# Fenske–Hall matrix elements and the effective Wolfsberg–Helmholz constant

The Fenske–Hall model builds the matrix of a one-electron operator in a non-orthogonal atomic basis from four ingredients: atomic eigenvalues, charges of the centres, overlap integrals and kinetic-energy integrals. The Wolfsberg–Helmholz form of extended Hückel theory writes an off-diagonal element as a constant $K$ times the overlap times a mean orbital energy. Equating the two expressions assigns an effective value of $K$ to each pair of overlapping orbitals.

## 1. Conventions and premises

We use atomic units, $\hbar=m_e=e=4\pi\epsilon_0=1$, so that lengths are in bohr ($a_0$) and energies in hartree ($E_h$). The nuclei are fixed at centres $A,B,C,\dots$ The distance of the electron from centre $C$ is $r_C$, the distance between centres $A$ and $C$ is $R_{AC}$, and $R$ is short for $R_{AB}$. The zero of energy is an electron at rest infinitely far from all centres.

The basis functions are real and normalised. The functions $\chi_a$ and $\chi_{a'}$ sit on centre $A$, and $\chi_b$ sits on a different centre $B$. With $\hat T=-\tfrac12\nabla^2$, the overlap and kinetic integrals are

$$S_{ab}=\langle a|b\rangle,\qquad T_{ab}=\langle a|\hat T|b\rangle .$$

Expanding an orbital in this basis and making the expectation value of a one-electron operator $\hat F$ stationary gives the generalised eigenvalue problem

$$\mathbf F\mathbf c=E\,\mathbf S\mathbf c . \tag{1}$$

Four premises determine the matrix $\mathbf F$.

**P1. Spherical atomic potentials.** The operator is the kinetic energy plus one potential for each centre,

$$\hat F=\hat T+\sum_C V_C(r_C). \tag{2}$$

Each $V_C$ is a fixed, real, local function of $r_C$ that behaves as $-q_C/r_C$ at large distance. This tail defines the charge $q_C$ of the centre as the electron feels it. A positive $q_C$ attracts the electron, and $q_C=0$ describes a potential that decays faster than $1/r_C$.

**P2. Atomic eigenfunctions.** Each basis function is a bound eigenfunction in the potential of its own centre,

$$(\hat T+V_A)\chi_a=\varepsilon_a\chi_a,\qquad \varepsilon_a<0 . \tag{3}$$

The potential $V_A$ is the same function that appears in (2). Functions on one centre are chosen orthonormal.

**P3. Point charges.** In a matrix element of $V_C$ between two functions on another centre $A$, the potential is replaced by its tail $-q_C/r_C$. The product of the two functions is replaced by a point at $A$ that carries the integral of the product. By orthonormality,

$$\langle a|V_C|a'\rangle\;\to\;-\delta_{aa'}\,\frac{q_C}{R_{AC}} .$$

**P4. Mulliken approximation.** In an integral that involves three different centres, the product of two functions is replaced by an equal mixture of their densities,

$$\chi_a\chi_b\;\to\;\frac{S_{ab}}{2}\left(\chi_a^2+\chi_b^2\right).$$

The factor $S_{ab}/2$ makes both sides integrate to $S_{ab}$, so the replacement conserves the overlap charge.

Premises P1 and P2 specify the operator and the basis, while P3 and P4 replace integrals by simpler expressions. We write $\langle a|\hat F|b\rangle$ for the integral itself and $F_{ab}$ for its value after these replacements.

## 2. Elements on one centre

For two functions on $A$, we separate the potential of that centre from the rest:

$$\hat F=(\hat T+V_A)+\sum_{C\ne A}V_C .$$

By (3), the bracket acting on $\chi_{a'}$ returns $\varepsilon_{a'}\chi_{a'}$. Orthonormality then gives

$$\langle a|\hat F|a'\rangle=\varepsilon_a\delta_{aa'}+\sum_{C\ne A}\langle a|V_C|a'\rangle . \tag{4}$$

Applying P3 to each term of the sum makes the elements with $a\ne a'$ vanish and leaves the diagonal element

$$\boxed{F_{aa}=\varepsilon_a-\sum_{C\ne A}\frac{q_C}{R_{AC}}} \tag{5}$$

The sum runs over all other centres, including $B$. A positive neighbour lowers the level, and a negative neighbour raises it.

The term that P3 removes can be found explicitly when $\chi_a^2$ is spherical and $V_C=-q_C/r_C$ at all distances. Write $r=r_A$ and $d=R_{AC}$, and let $u$ be the cosine of the angle at $A$ between the electron and $C$. The average of $1/r_C$ over a sphere of radius $r$ is

$$\frac12\int_{-1}^{1}\frac{du}{\sqrt{r^2+d^2-2rdu}}=\frac{(r+d)-|r-d|}{2rd}=\frac{1}{\max(r,d)} .$$

A shell with $r<d$ therefore acts as a point at $A$, whereas a shell with $r>d$ contributes $1/r$ in place of $1/d$. With the radial distribution $P(r)=4\pi r^2\chi_a^2$, whose integral is 1, we obtain

$$\langle a|V_C|a\rangle=-\frac{q_C}{d}+q_C\,\Delta(d),\qquad \Delta(d)=\int_d^\infty P(r)\left(\frac1d-\frac1r\right)dr . \tag{6}$$

The integrand of the penetration term $\Delta$ is non-negative. Under these conditions P3 overstates the attraction to a positive centre by $q_C\Delta$, an amount set by the part of the density that lies farther from $A$ than $C$ does.

## 3. Elements between two centres

For functions on different centres, we separate the potentials of $A$ and $B$ from those of the third centres:

$$\langle a|\hat F|b\rangle=T_{ab}+\langle a|V_A|b\rangle+\langle a|V_B|b\rangle+\sum_{C\ne A,B}\langle a|V_C|b\rangle . \tag{7}$$

**The potentials of $A$ and $B$.** Take the eigenvalue equation (3) for $\chi_b$, multiply it by $\chi_a$ and integrate. The result is $T_{ab}+\langle a|V_B|b\rangle=\varepsilon_bS_{ab}$. The operator $\hat T+V_A$ is Hermitian, so it can act to the left on $\chi_a$, which gives $T_{ab}+\langle a|V_A|b\rangle=\varepsilon_aS_{ab}$. Solving for the two potential integrals,

$$\langle a|V_A|b\rangle=\varepsilon_aS_{ab}-T_{ab},\qquad \langle a|V_B|b\rangle=\varepsilon_bS_{ab}-T_{ab} . \tag{8}$$

Inserting (8) into (7) yields

$$\langle a|\hat F|b\rangle=S_{ab}(\varepsilon_a+\varepsilon_b)-T_{ab}+\sum_{C\ne A,B}\langle a|V_C|b\rangle . \tag{9}$$

The kinetic integral enters with a minus sign because each of the two atomic eigenvalue equations contains $\hat T$ once, while $\hat F$ contains it once in total. Equation (9) follows from P1 and P2 alone.

**The third centres.** Each remaining term is the integral of the product $\chi_a\chi_b$ against the potential of a third centre. Premise P4 turns it into two integrals of the type found in (4), and P3 evaluates these:

$$\langle a|V_C|b\rangle\to\frac{S_{ab}}{2}\Big(\langle a|V_C|a\rangle+\langle b|V_C|b\rangle\Big)\to-\frac{S_{ab}}{2}\,q_C\left(\frac1{R_{AC}}+\frac1{R_{BC}}\right). \tag{10}$$

Combining (9) and (10) gives the off-diagonal element

$$\boxed{F_{ab}=S_{ab}(\varepsilon_a+\varepsilon_b)-T_{ab}-\frac{S_{ab}}{2}\sum_{C\ne A,B}q_C\left(\frac1{R_{AC}}+\frac1{R_{BC}}\right)} \tag{11}$$

This expression is symmetric under exchange of the two functions together with their centres, so $\mathbf F$ is a symmetric matrix. The charges $q_A$ and $q_B$ are absent from the sum because (8) has already accounted for the whole of $V_A$ and $V_B$. For a system of two centres the sum is empty, and (11) equals the integral $\langle a|\hat F|b\rangle$ without any use of P3 or P4.

## 4. The effective Wolfsberg–Helmholz constant

Let $\varepsilon_{\rm av}=(\varepsilon_a+\varepsilon_b)/2$ be the mean of the two atomic eigenvalues, which is negative by P2. For a pair with $S_{ab}\ne0$, we define $K_{\rm eff}$ as the number that makes the Wolfsberg–Helmholz form reproduce (11):

$$F_{ab}=K_{\rm eff}\,S_{ab}\,\varepsilon_{\rm av} . \tag{12}$$

The third centres enter through the mean of their point-charge potentials at $A$ and $B$,

$$\Phi=\frac12\sum_{C\ne A,B}q_C\left(\frac1{R_{AC}}+\frac1{R_{BC}}\right).$$

In this notation (11) reads $F_{ab}=S_{ab}(2\varepsilon_{\rm av}-\Phi)-T_{ab}$. Dividing by $S_{ab}\varepsilon_{\rm av}$ and using $\varepsilon_{\rm av}=-|\varepsilon_{\rm av}|$ gives

$$K_{\rm eff}=2+\frac{T_{ab}}{S_{ab}|\varepsilon_{\rm av}|}+\frac{\Phi}{|\varepsilon_{\rm av}|} . \tag{13}$$

When there are no third centres, or when all of them have $q_C=0$, the potential $\Phi$ vanishes and

$$\boxed{K_{\rm eff}=2+\frac{T_{ab}}{S_{ab}|\varepsilon_{\rm av}|}} \tag{14}$$

The 2 comes from the two eigenvalues in (9), and the second term comes from the subtracted kinetic integral. In (14), $K_{\rm eff}$ exceeds 2 when $T_{ab}$ and $S_{ab}$ have the same sign and falls below 2 when their signs differ. Reversing the sign of either basis function reverses both integrals, so $K_{\rm eff}$ is independent of that choice.

### Dependence on the reference energy

Definition (12) refers the constant to the atomic eigenvalues. A second convention refers it to the mean diagonal element $F_{\rm av}=(F_{aa}+F_{bb})/2$, through $F_{ab}=K'S_{ab}F_{\rm av}$. By (5), $F_{aa}$ contains $-q_B/R$ and $F_{bb}$ contains $-q_A/R$, and their third-centre terms average to $-\Phi$. Hence, for $F_{\rm av}\ne0$,

$$F_{\rm av}=\varepsilon_{\rm av}-\Phi-\frac{q_A+q_B}{2R},\qquad K'=K_{\rm eff}\,\frac{\varepsilon_{\rm av}}{F_{\rm av}} . \tag{15}$$

The two constants coincide when all charges vanish.

The constant also depends on the zero of energy. Adding a constant $w$ to $\hat F$ and to the atomic operators changes $F_{ab}$ to $F_{ab}+wS_{ab}$ and $\varepsilon_{\rm av}$ to $\varepsilon_{\rm av}+w$. The ratio defined by (12) then changes by

$$\frac{K_{\rm eff}\,\varepsilon_{\rm av}+w}{\varepsilon_{\rm av}+w}-K_{\rm eff}=\frac{w\,(1-K_{\rm eff})}{\varepsilon_{\rm av}+w} .$$

Equations (13) and (14) therefore belong to the zero of energy fixed in Section 1.

The combination $\beta=F_{ab}-S_{ab}F_{\rm av}$ is unchanged by the shift, since each of its two terms gains $wS_{ab}$. Inserting (11) and (15),

$$\beta=S_{ab}\,\varepsilon_{\rm av}-T_{ab}+S_{ab}\,\frac{q_A+q_B}{2R} . \tag{16}$$

The potential $\Phi$ has cancelled. Within P3 and P4, and at fixed $V_A$ and $V_B$, third centres change $K_{\rm eff}$ and leave $\beta$ as it is.

## 5. Two equal 1s orbitals

Take two Slater 1s functions with a common exponent $\zeta>0$, and define the reduced distance $p$:

$$\chi_a=\sqrt{\zeta^3/\pi}\;e^{-\zeta r_A},\qquad \chi_b=\sqrt{\zeta^3/\pi}\;e^{-\zeta r_B},\qquad p=\zeta R .$$

### The atomic problem

For a spherical function the Laplacian is $\nabla^2f=f''+2f'/r$. Applied to the exponential, it gives

$$\hat T\chi_b=\left(\frac{\zeta}{r_B}-\frac{\zeta^2}{2}\right)\chi_b . \tag{17}$$

Premise P2 then requires $V_B=\varepsilon_b+\zeta^2/2-\zeta/r_B$. By P1 the potential vanishes at infinity, which fixes $\varepsilon_b=-\zeta^2/2$ and $V_B=-\zeta/r_B$. The same holds on $A$, so $|\varepsilon_{\rm av}|=\zeta^2/2$ and $q_A=q_B=\zeta$.

Multiplying (17) by $\chi_a$ and integrating reduces the kinetic integral to two simpler ones:

$$T_{ab}=\zeta X-\frac{\zeta^2}{2}S_{ab},\qquad X=\langle a|r_B^{-1}|b\rangle . \tag{18}$$

### The two-centre integrals

We use prolate spheroidal coordinates $\xi=(r_A+r_B)/R$ and $\eta=(r_A-r_B)/R$, together with the angle $\varphi$ about the axis. Their ranges are $1\le\xi<\infty$, $-1\le\eta\le1$ and $0\le\varphi<2\pi$, and the volume element is $(R^3/8)(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$.

The product of the orbitals is $\chi_a\chi_b=(\zeta^3/\pi)e^{-p\xi}$. For a function $f$ that does not depend on $\varphi$, the angular integration supplies a factor $2\pi$, so

$$\langle a|f|b\rangle=\frac{p^3}{4}\int_1^\infty d\xi\int_{-1}^{1}d\eta\;(\xi^2-\eta^2)\,e^{-p\xi}f . \tag{19}$$

The integrals over $\xi$ have the form $A_n=\int_1^\infty\xi^ne^{-p\xi}d\xi$. Direct integration gives $A_0$, and $A_{n+1}=-dA_n/dp$ gives the next two:

$$A_0=\frac{e^{-p}}{p},\qquad A_1=\frac{e^{-p}(1+p)}{p^2},\qquad A_2=\frac{e^{-p}(2+2p+p^2)}{p^3} .$$

For the overlap we set $f=1$. The integral over $\eta$ is $2\xi^2-\tfrac23$, and therefore

$$S_{ab}=\frac{p^3}{4}\left(2A_2-\frac23A_0\right)=e^{-p}\left(1+p+\frac{p^2}{3}\right). \tag{20}$$

For $X$ we set $f=1/r_B=2/[R(\xi-\eta)]$. The denominator cancels one factor of $\xi^2-\eta^2$ and leaves $\xi+\eta$, whose integral over $\eta$ is $2\xi$. Thus

$$X=\frac{p^3}{R}A_1=\zeta\,e^{-p}(1+p) . \tag{21}$$

Exchanging the centres changes the sign of $\eta$ and leaves this integral unchanged, so $\langle a|r_A^{-1}|b\rangle=X$ as well.

Inserting (20) and (21) into (18) gives $T_{ab}=\tfrac12\zeta^2e^{-p}\,[\,2+2p-1-p-p^2/3\,]$, that is,

$$\boxed{T_{ab}=\frac{\zeta^2}{2}\,e^{-p}\left(1+p-\frac{p^2}{3}\right)} \tag{22}$$

### The constant as a function of distance

In (14), the factor $\zeta^2/2$ of the kinetic integral cancels against $|\varepsilon_{\rm av}|$, and the exponential cancels against that of the overlap. For $\Phi=0$ this leaves

$$K_{\rm eff}(p)=2+\frac{3+3p-p^2}{3+3p+p^2}=1+\frac{6(1+p)}{3+3p+p^2} . \tag{23}$$

The exponent and the distance enter through their product $p$. The derivative is

$$\frac{dK_{\rm eff}}{dp}=-\frac{6p\,(p+2)}{(3+3p+p^2)^2} ,$$

which is negative for every $p>0$. Hence $K_{\rm eff}$ falls monotonically from the limit 3 at $p\to0$ to the limit 1 at $p\to\infty$. It passes through 2 where the kinetic integral changes sign, at the positive root of $p^2-3p-3=0$:

$$p_0=\frac{3+\sqrt{21}}{2}=3.791 .$$

Because (23) is strictly monotonic, a fixed $K$ used in (12) can reproduce $F_{ab}$ for this pair at one distance at most.

The constant $K_{\rm eff}$ of (23) is plotted against $p=\zeta R$ for $\Phi=0$, where one curve serves for every exponent $\zeta$. It starts from 3 and stays above 2, the value given by the two eigenvalues alone, as long as the kinetic integral is positive. Beyond $p_0=3.791$ that integral is negative, and the curve approaches its limit 1 only slowly.

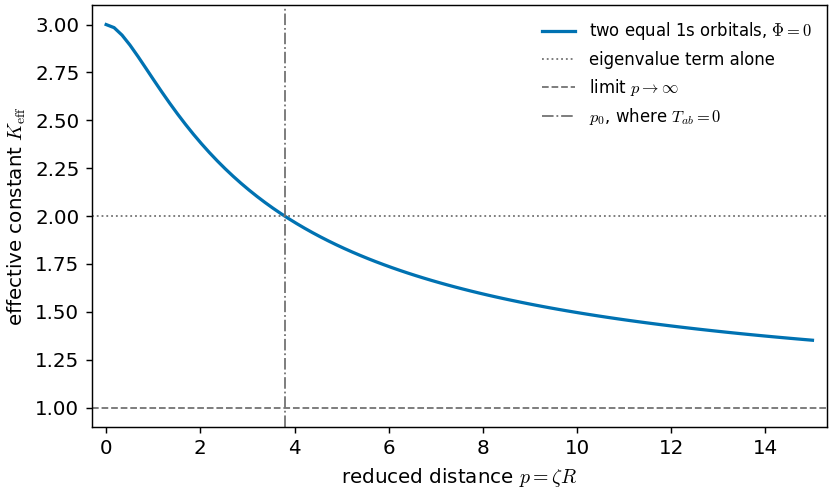

### The penetration term

For the 1s function the radial distribution is $P(r)=4\zeta^3r^2e^{-2\zeta r}$. Integration by parts gives the two pieces of (6) at $d=R$:

$$\int_R^\infty P\,dr=e^{-2p}(1+2p+2p^2),\qquad \int_R^\infty\frac{P}{r}\,dr=\frac{e^{-2p}}{R}\,(p+2p^2) .$$

Dividing the first by $R$ and subtracting the second yields

$$\Delta=\frac{1+p}{R}\,e^{-2p} . \tag{24}$$

## 6. The hydrogen molecular ion with ζ = 1

With fixed nuclei, the non-relativistic electronic Hamiltonian of $\mathrm{H_2^+}$ is

$$\hat H=\hat T-\frac1{r_A}-\frac1{r_B} .$$

It has the form (2) with $V_A=-1/r_A$ and $V_B=-1/r_B$. The single electron contributes nothing to the potential in which it moves, so the charges in P1 are the nuclear charges, $q_A=q_B=1$. By (17), the 1s functions satisfy P2 in these potentials when $\zeta=1$. Then $\varepsilon_a=\varepsilon_b=-\tfrac12$ and $p=R$.

There is no third centre, so (11) becomes

$$F_{ab}=-S_{ab}-T_{ab}=-e^{-R}\left(\frac32+\frac{3R}{2}+\frac{R^2}{6}\right). \tag{25}$$

Evaluating the Hamiltonian term by term gives $\langle a|\hat H|b\rangle=T_{ab}-2X$, and inserting (21) and (22) reproduces the right-hand side of (25). The Fenske–Hall off-diagonal element is thus the exact matrix element of $\hat H$ between these two functions at every $R>0$.

The diagonal element does use P3. Equations (5), (6) and (24) give the model value and the full integral $H_{aa}=\langle a|\hat H|a\rangle$:

$$F_{aa}=-\frac12-\frac1R,\qquad H_{aa}=F_{aa}+\Delta=-\frac12-\frac1R+\left(1+\frac1R\right)e^{-2R} . \tag{26}$$

The two centres are equivalent, so the eigenvectors of (1) are proportional to $(1,1)$ and $(1,-1)$. Substituting them gives the electronic energies of the symmetric and antisymmetric orbitals, without the nuclear repulsion:

$$E_\pm=\frac{F_{aa}\pm F_{ab}}{1\pm S_{ab}}=F_{aa}\pm\frac{\beta}{1\pm S_{ab}} . \tag{27}$$

Both denominators are positive, since $0<S_{ab}<1$ by (20) and the Cauchy–Schwarz inequality. Using $H_{aa}$ in place of $F_{aa}$ in the first form of (27) raises $E_\pm$ by $\Delta/(1\pm S_{ab})$. The point-charge replacement therefore lowers both levels relative to the full calculation in the same basis, and it lowers the antisymmetric level more.

From (16) and (18), the model value of $\beta$ is

$$\beta=\frac{S_{ab}}{R}-X=e^{-R}\left(\frac1R-\frac{2R}{3}\right). \tag{28}$$

The splitting is $E_--E_+=-2\beta/(1-S_{ab}^2)$. With the point-charge diagonal, the symmetric level is consequently the lower one for $R>\sqrt{3/2}$ and the upper one for $R<\sqrt{3/2}$.

## 7. Numerical illustration

Take $\mathrm{H_2^+}$ with $\zeta=1$ at the given distance $R=2\,a_0$. The formulas above give these values.

| Quantity | Equation | Value |
|---|---|---|
| Overlap $S_{ab}$ | (20) | 0.5865 |
| Kinetic integral $T_{ab}$ | (22) | 0.1128 $E_h$ |
| Off-diagonal element $F_{ab}$ | (25) | -0.6992 $E_h$ |
| Point-charge diagonal element $F_{aa}$ | (26) | -1.0000 $E_h$ |
| Penetration term $\Delta$ | (24) | 0.0275 $E_h$ |
| Full diagonal element $H_{aa}$ | (26) | -0.9725 $E_h$ |

The distance exceeds $\sqrt{3/2}\,a_0$, so the symmetric level lies lower. Equation (27) gives $E_+=-1.0711\,E_h$ and $E_-=-0.7273\,E_h$. With the full diagonal element the levels are $-1.0538\,E_h$ and $-0.6609\,E_h$. The differences, $0.0173\,E_h$ and $0.0664\,E_h$, come entirely from P3, because both calculations share the same overlap and the same off-diagonal element.

That element consists of the eigenvalue term $S_{ab}(\varepsilon_a+\varepsilon_b)=-0.5865\,E_h$ and the kinetic term $-T_{ab}=-0.1128\,E_h$. With $S_{ab}|\varepsilon_{\rm av}|=0.2932\,E_h$, equation (14) gives

$$K_{\rm eff}=2+0.385=2.385 .$$

The value lies above 2 because $p=2.0$ is smaller than $p_0$, so that the kinetic integral is positive. Referred to the point-charge diagonal element through (15), the constant is $K'=1.192$. Each constant, multiplied by the overlap and by its own reference energy, returns the same matrix element:

$$K_{\rm eff}\,S_{ab}\,\varepsilon_{\rm av}=K'\,S_{ab}\,F_{\rm av}=-0.6992\,E_h .$$